\paragraph{The question.}
A Si channel of length $L$ lies between a SiGe source and drain, two identical rectangular stressors of length $w$ and height $H$. How does the stress at the centre of the channel respond when the misfit is raised, the channel is shortened, the stressors are made longer or taller, or the whole layout is shrunk?

\paragraph{Geometry and assumptions.}
Put the origin at the channel centre, with $x$ along the channel and $y$ along the height. With $a=L/2$, $b=a+w$ and $h=H/2$, the stressors occupy $a\le|x|\le b$, $|y|\le h$. They are infinitely long in $z$, and the total strain $\varepsilon_{zz}$ is zero. They are bonded to an unbounded solid in which the stress vanishes at infinity. Stressors and surroundings are linear elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$. The misfit $e>0$ is the linear strain that a stressor would take on in each of the three directions if cut free. Tension is positive.

\paragraph{Where the factor $1-\nu$ comes from.}
Let $\chi$ be 1 in the stressors and 0 elsewhere. With the Lam\'e constants $\lambda$, $\mu$ and the bulk modulus $K=\lambda+2\mu/3$, Hooke's law reads
\begin{equation}
\sigma_{ij}=\lambda\varepsilon_{kk}\delta_{ij}+2\mu\varepsilon_{ij}-3Ke\chi\,\delta_{ij}.
\end{equation}
For a displacement $\mathbf u=\nabla\phi(x,y)$, the equilibrium condition $\partial_j\sigma_{ij}=0$ becomes $\nabla[(\lambda+2\mu)\nabla^2\phi-3Ke\chi]=0$. It is satisfied by
\begin{equation}
\nabla^2\phi=me\chi,\qquad m=\frac{3K}{\lambda+2\mu}=\frac{1+\nu}{1-\nu}.
\end{equation}
The Green function of the plane Laplacian and Hooke's law then give
\begin{equation}
\phi(\mathbf r)=\frac{me}{2\pi}\int\chi(\mathbf r')\ln|\mathbf r-\mathbf r'|\,d^2r',\qquad
\sigma_{ij}=2\mu\left(\partial_i\partial_j\phi-me\chi\,\delta_{ij}\right).
\label{eq:potential}
\end{equation}
The gradient of $\phi$ is continuous, as bonding requires. The stress scale is
\begin{equation}
S=2\mu me=\frac{Ee}{1-\nu}.
\end{equation}
In the channel $\nabla^2\phi=0$, so there $\sigma_{yy}=-\sigma_{xx}$, $\sigma_{zz}=0$ and $\varepsilon_{xx}=\sigma_{xx}/2\mu$.

\paragraph{Which parts of a stressor compress the channel.}
Differentiate Eq.~\eqref{eq:potential} twice with respect to $x$ at the origin. From here on, let $(x,y)=(r\cos\theta,r\sin\theta)$ label a stressor element. It contributes
\begin{equation}
d\sigma_{xx}=\frac{S}{2\pi}\,\frac{y^2-x^2}{(x^2+y^2)^2}\,dx\,dy
=-\frac{S}{2\pi}\,\frac{\cos2\theta}{r^2}\,dx\,dy.
\label{eq:kernel}
\end{equation}
Material with $|y|<|x|$ compresses the centre along $x$. Material with $|y|>|x|$ stretches it.

\paragraph{Why angles appear.}
Write $P=-\sigma_{xx}$ for the compression at the centre. Integrating Eq.~\eqref{eq:kernel} over $|y|\le h$ shows that two strips of thickness $dx$, at $x$ and $-x$, contribute
\begin{equation}
dP=\frac{S}{\pi}\,\frac{2h}{x^2+h^2}\,dx.
\label{eq:strip}
\end{equation}
The factor $2h/(x^2+h^2)$ equals $-dA/dx$, where $A=2\arctan(h/x)$ is the full angle that one strip subtends at the centre. Integration from $a$ to $b$ gives the stress due to both stressors:
\begin{equation}
\sigma_{xx}=-\frac{Ee}{\pi(1-\nu)}\left(A_{\rm near}-A_{\rm far}\right),
\label{eq:result}
\end{equation}
with $A_{\rm near}=2\arctan(h/a)$ and $A_{\rm far}=2\arctan(h/b)$ in radians. The difference $\Delta=A_{\rm near}-A_{\rm far}$ lies between 0 and $\pi$, so $0<P<S$.

\paragraph{A reference state.}
Compiled values for Si (Oses 2018) are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. The isotropic model solid is given their Voigt averages, $K=(C_{11}+2C_{12})/3$ and $\mu=(C_{11}-C_{12}+3C_{44})/5$, which correspond to $E=166$~GPa and $\nu=0.218$. The SiGe is represented by the same constants and an assumed misfit $e=0.01$, so all stresses below are the model's. For $L=30$~nm, $w=60$~nm and $H=40$~nm, the angles are $A_{\rm near}=1.85$ and $A_{\rm far}=0.521$. With $S=2.12$~GPa, the result is $P=0.899$~GPa and $\varepsilon_{xx}=-0.661\,\%$.

\paragraph{How to estimate a response.}
Each angle obeys $dA=\sin A\,d\ln(h/x)$. At fixed elastic constants, and to first order in the changes,
\begin{equation}
\frac{\delta P}{P}=\frac{\delta e}{e}+s_L\frac{\delta L}{L}+s_w\frac{\delta w}{w}+s_H\frac{\delta H}{H},
\label{eq:response}
\end{equation}
where
\begin{equation}
s_L=-\frac{\sin A_{\rm near}-(a/b)\sin A_{\rm far}}{\Delta},\qquad
s_w=\frac{w\sin A_{\rm far}}{b\,\Delta},\qquad
s_H=\frac{\sin A_{\rm near}-\sin A_{\rm far}}{\Delta}.
\end{equation}
In the reference state $s_L=-0.645$, $s_w=0.299$ and $s_H=0.347$.

\paragraph{Raise the misfit.}
The angles do not contain $e$, so raising the misfit by half raises $P$ by half. Raising $E$ by half at fixed $\nu$ does the same to the stress. The two changes differ in the strain $\varepsilon_{xx}=-me\Delta/\pi$, which is proportional to $e$ and independent of $E$.

\paragraph{Shorten the channel.}
Sliding a stressor inward adds a strip at its near face and removes one at its far face. By Eq.~\eqref{eq:strip} the nearer strip counts for more, so $P$ rises. For a channel shorter by a fifth, Eq.~\eqref{eq:response} predicts a gain of $12.9\,\%$. If instead the far faces stay in place, no strip is removed. The coefficient $s_L$ is then replaced by $-\sin A_{\rm near}/\Delta$, and the predicted gain is $14.4\,\%$.

\paragraph{Lengthen the stressors.}
Every added strip compresses the centre, but each counts for less than the one before. Increasing $w$ by a fifth should raise $P$ by $6.0\,\%$. As $w\to\infty$ the far angle closes and $P\to SA_{\rm near}/\pi$. No lengthening of the reference stressors can therefore gain more than $A_{\rm far}/\Delta=39.1\,\%$.

\paragraph{Make the stressors taller.}
Here the sign depends on the starting point. By Eq.~\eqref{eq:kernel}, a layer added at height $h$ compresses the centre where $|x|>h$ and stretches it where $|x|<h$. The whole layer compresses if $h<a$, and the whole layer stretches if $h>b$, so $P$ has a maximum in between. The subtraction formula for the arctangent locates it:
\begin{equation}
\Delta=2\arctan\frac{w}{h+ab/h}.
\label{eq:height}
\end{equation}
The denominator is least at $h^2=ab$, which gives
\begin{equation}
H_*=\sqrt{L(L+2w)},\qquad P_*=\frac{2S}{\pi}\arcsin\frac{w}{L+w}.
\end{equation}
For the reference lengths $H_*=67.1$~nm and $P_*=0.984$~GPa, a gain of $9.5\,\%$. The reference height lies below $H_*$, and increasing it by a fifth should gain $6.9\,\%$.

\paragraph{Make them much taller.}
Equation~\eqref{eq:height} is unchanged by $h\to ab/h$, so the heights $H$ and $H_*^2/H$ give the same stress. Quadrupling the reference height is thus equivalent to reducing it to $28.1$~nm, and $P$ must fall. Applied to this equivalent height, Eq.~\eqref{eq:response} predicts a change of $-10.3\,\%$. As $H\to\infty$ both angles tend to $\pi$ and the stress at the centre vanishes.

The plot below shows $P$ against $H$ on a logarithmic axis, with $L=30$~nm and $e=0.01$ held fixed. For $w=60$~nm the curve is symmetric about its maximum at $H_*$, so the points at $28.1$~nm and $160$~nm lie at the same stress, below the reference point at $40$~nm. For $w\to\infty$ there is no maximum, and $P$ rises steadily towards $S=2.12$~GPa.

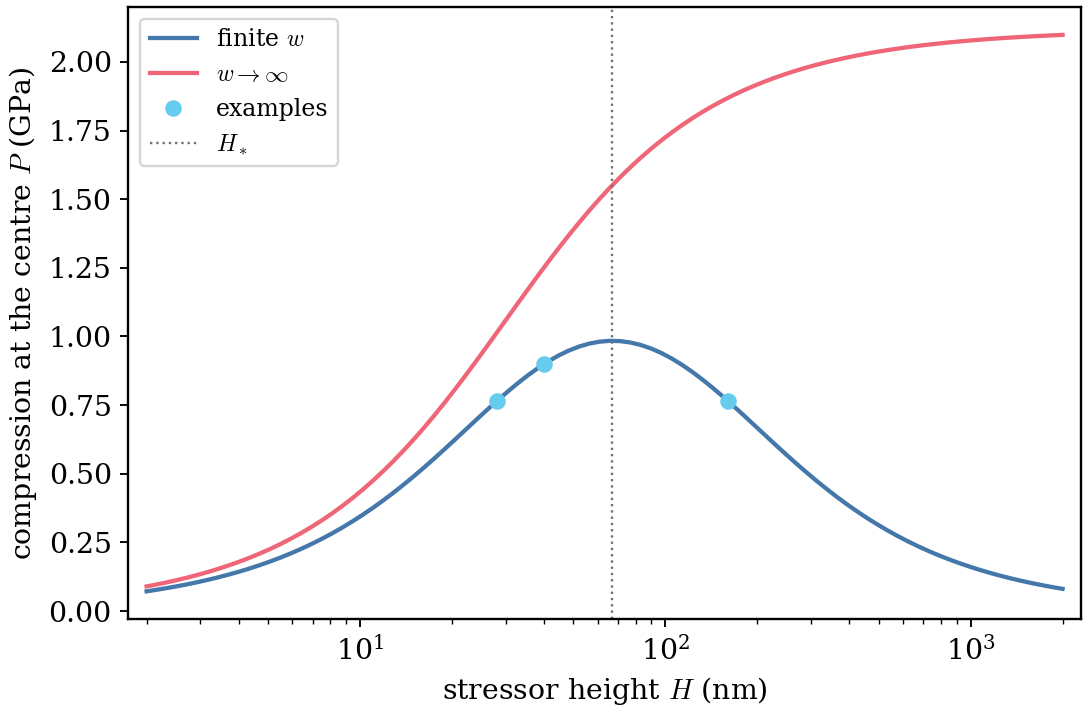

\paragraph{Shrink everything.}
A common factor in $L$, $w$ and $H$ preserves both angles and leaves $P$ unchanged. In Eq.~\eqref{eq:response} this appears as the identity
\begin{equation}
s_L+s_w+s_H=0.
\label{eq:sum}
\end{equation}

\paragraph{The predictions against the calculation.}
Each row starts from the reference state. The last two columns follow from Eq.~\eqref{eq:result} with the changed parameters.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & Predicted (\%) & $P$ (GPa) & Calculated (\%)\\
\hline
$e$ raised by half & $+50.0$ & $1.349$ & $+50.0$\\
$L$ reduced by a fifth, $w$ fixed & $+12.9$ & $1.024$ & $+13.9$\\
$L$ reduced by a fifth, $b$ fixed & $+14.4$ & $1.038$ & $+15.5$\\
$w$ increased by a fifth & $+6.0$ & $0.946$ & $+5.2$\\
$H$ increased by a fifth & $+6.9$ & $0.947$ & $+5.4$\\
$H$ quadrupled & $-10.3$ & $0.766$ & $-14.8$\\
All lengths halved & $0$ & $0.899$ & $0$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed, and for the four changes by a fifth the predictions are within two percentage points of the calculation. For $H<H_*$ both $s_w$ and $s_H$ are positive, and by Eq.~\eqref{eq:sum} $|s_L|$ is their sum. To first order, shortening the channel by a given fraction then gains as much as enlarging both the length and the height of the stressors by that fraction.